# Reading a silver surface from film thickness

A grating with a period of 120 nm, lit at 365 nm, produces a field harmonic that cannot propagate in the surrounding polymer and dies away from the grating. A flat silver film of thickness $d$, with polymer on both sides, lies in its path. The curves come from Maxwell's equations with rough permittivities for the two materials: $-2.4+0.25i$ for silver and $2.4$ for polymer. In s polarization the electric field lies parallel to the film and along the grating lines; in p polarization the magnetic field does.

How strongly does one silver face reflect the p harmonic? That number isn't plotted, but it can be found.

## 1. How fast does the field decay inside silver?

Use the blue line. It is straight on a logarithmic axis, so each added nanometre removes the same fraction of the amplitude. At 100 nm it has fallen from 1 to about 0.0028, which gives a decay constant

$$\kappa\approx\frac{\ln(1/0.0028)}{100\ \text{nm}}\approx0.059\ \text{nm}^{-1}.$$

The amplitude drops by a factor $e$ every 17 nm.

## 2. Why do the orange and blue curves end up parallel?

Inside the silver, both polarizations decay with the same $\kappa$. They differ only in what happens at the faces. If $r$ is the reflection coefficient of one face, matching the fields at both faces gives

$$|t|=\frac{|1-r^2|\,e^{-\kappa d}}{|1-r^2e^{-2\kappa d}|}.$$

In a thick film the denominator approaches 1, leaving plain decay times the constant $|1-r^2|$. For s this constant is close to 1, since the blue line runs straight back to 1 at zero thickness. The vertical gap at the right edge therefore gives the p constant directly: $0.15/0.0028\approx53$.

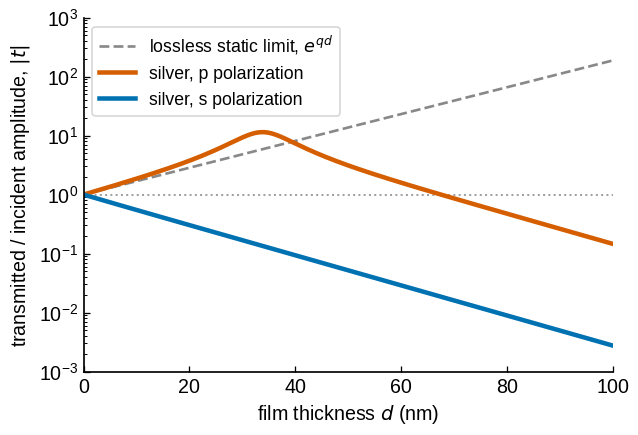

## 3. What is $|r|$ for p polarization?

Find the thickness $d^*$ under the orange maximum. Treating $\kappa$ as real (its imaginary part is only about 1%), divide the top and bottom of the formula by $e^{-\kappa d}$. The squared denominator becomes

$$e^{2\kappa d}+|r|^4e^{-2\kappa d}-2\,\mathrm{Re}(r^2).$$

The first two terms have a fixed product, so their sum is smallest when they are equal. The maximum therefore sits where

$$|r|=e^{\kappa d^*}.$$

Put in your reading of $d^*$, and $|r|$ comes out between 7 and 8. Its square agrees with the 53 from the tail, as it should: $|r|^2$ and $|1-r^2|$ can differ by at most 1. A position and a vertical gap have given the same surface property.

A reflection coefficient above 1 breaks no energy law here. A single evanescent wave in a lossless medium carries no power towards the film, so $|r|^2$ is not a reflected power fraction. The large value comes from charge on the silver face, which responds nearly resonantly because the two permittivities almost cancel.

The dashed line shows the ideal case: no absorption, and a wavelength so long compared with the period that the fields are electrostatic. With permittivities of exactly $-2.4$ and $2.4$, $|r|\to\infty$ and the formula leaves only growth, $e^{\kappa d}$. In this limit the grating period alone sets $\kappa$, which becomes $q=2\pi/(120\ \text{nm})\approx0.052\ \text{nm}^{-1}$. That is why the dashed line climbs a little less steeply than the blue one falls.

## 4. What stops the orange peak from being infinitely high?

At the maximum, the round-trip factor $r^2e^{-2\kappa d}$ has magnitude 1. A field returning after two reflections is as strong as when it started. If it also returned exactly in phase, the denominator would vanish. The finite peak therefore reveals a phase error $\varphi$, for which

$$|1-e^{i\varphi}|=2\sin(\varphi/2).$$

Take $|r|\approx7.4$, so that $e^{-\kappa d^*}\approx1/7.4$, and a peak height of about 11.5:

$$2\sin(\varphi/2)\approx\frac{53}{7.4\times11.5}\approx0.62,\qquad \varphi\approx36^\circ,$$

good to a few degrees.

This angle comes from absorption. Without the imaginary part of silver's permittivity, $r$ and $\kappa$ would both be real, $r^2$ would be positive, and the phase error would be zero. In this film, then, loss limits the peak by putting the returning field out of step, even though that field comes back at full strength.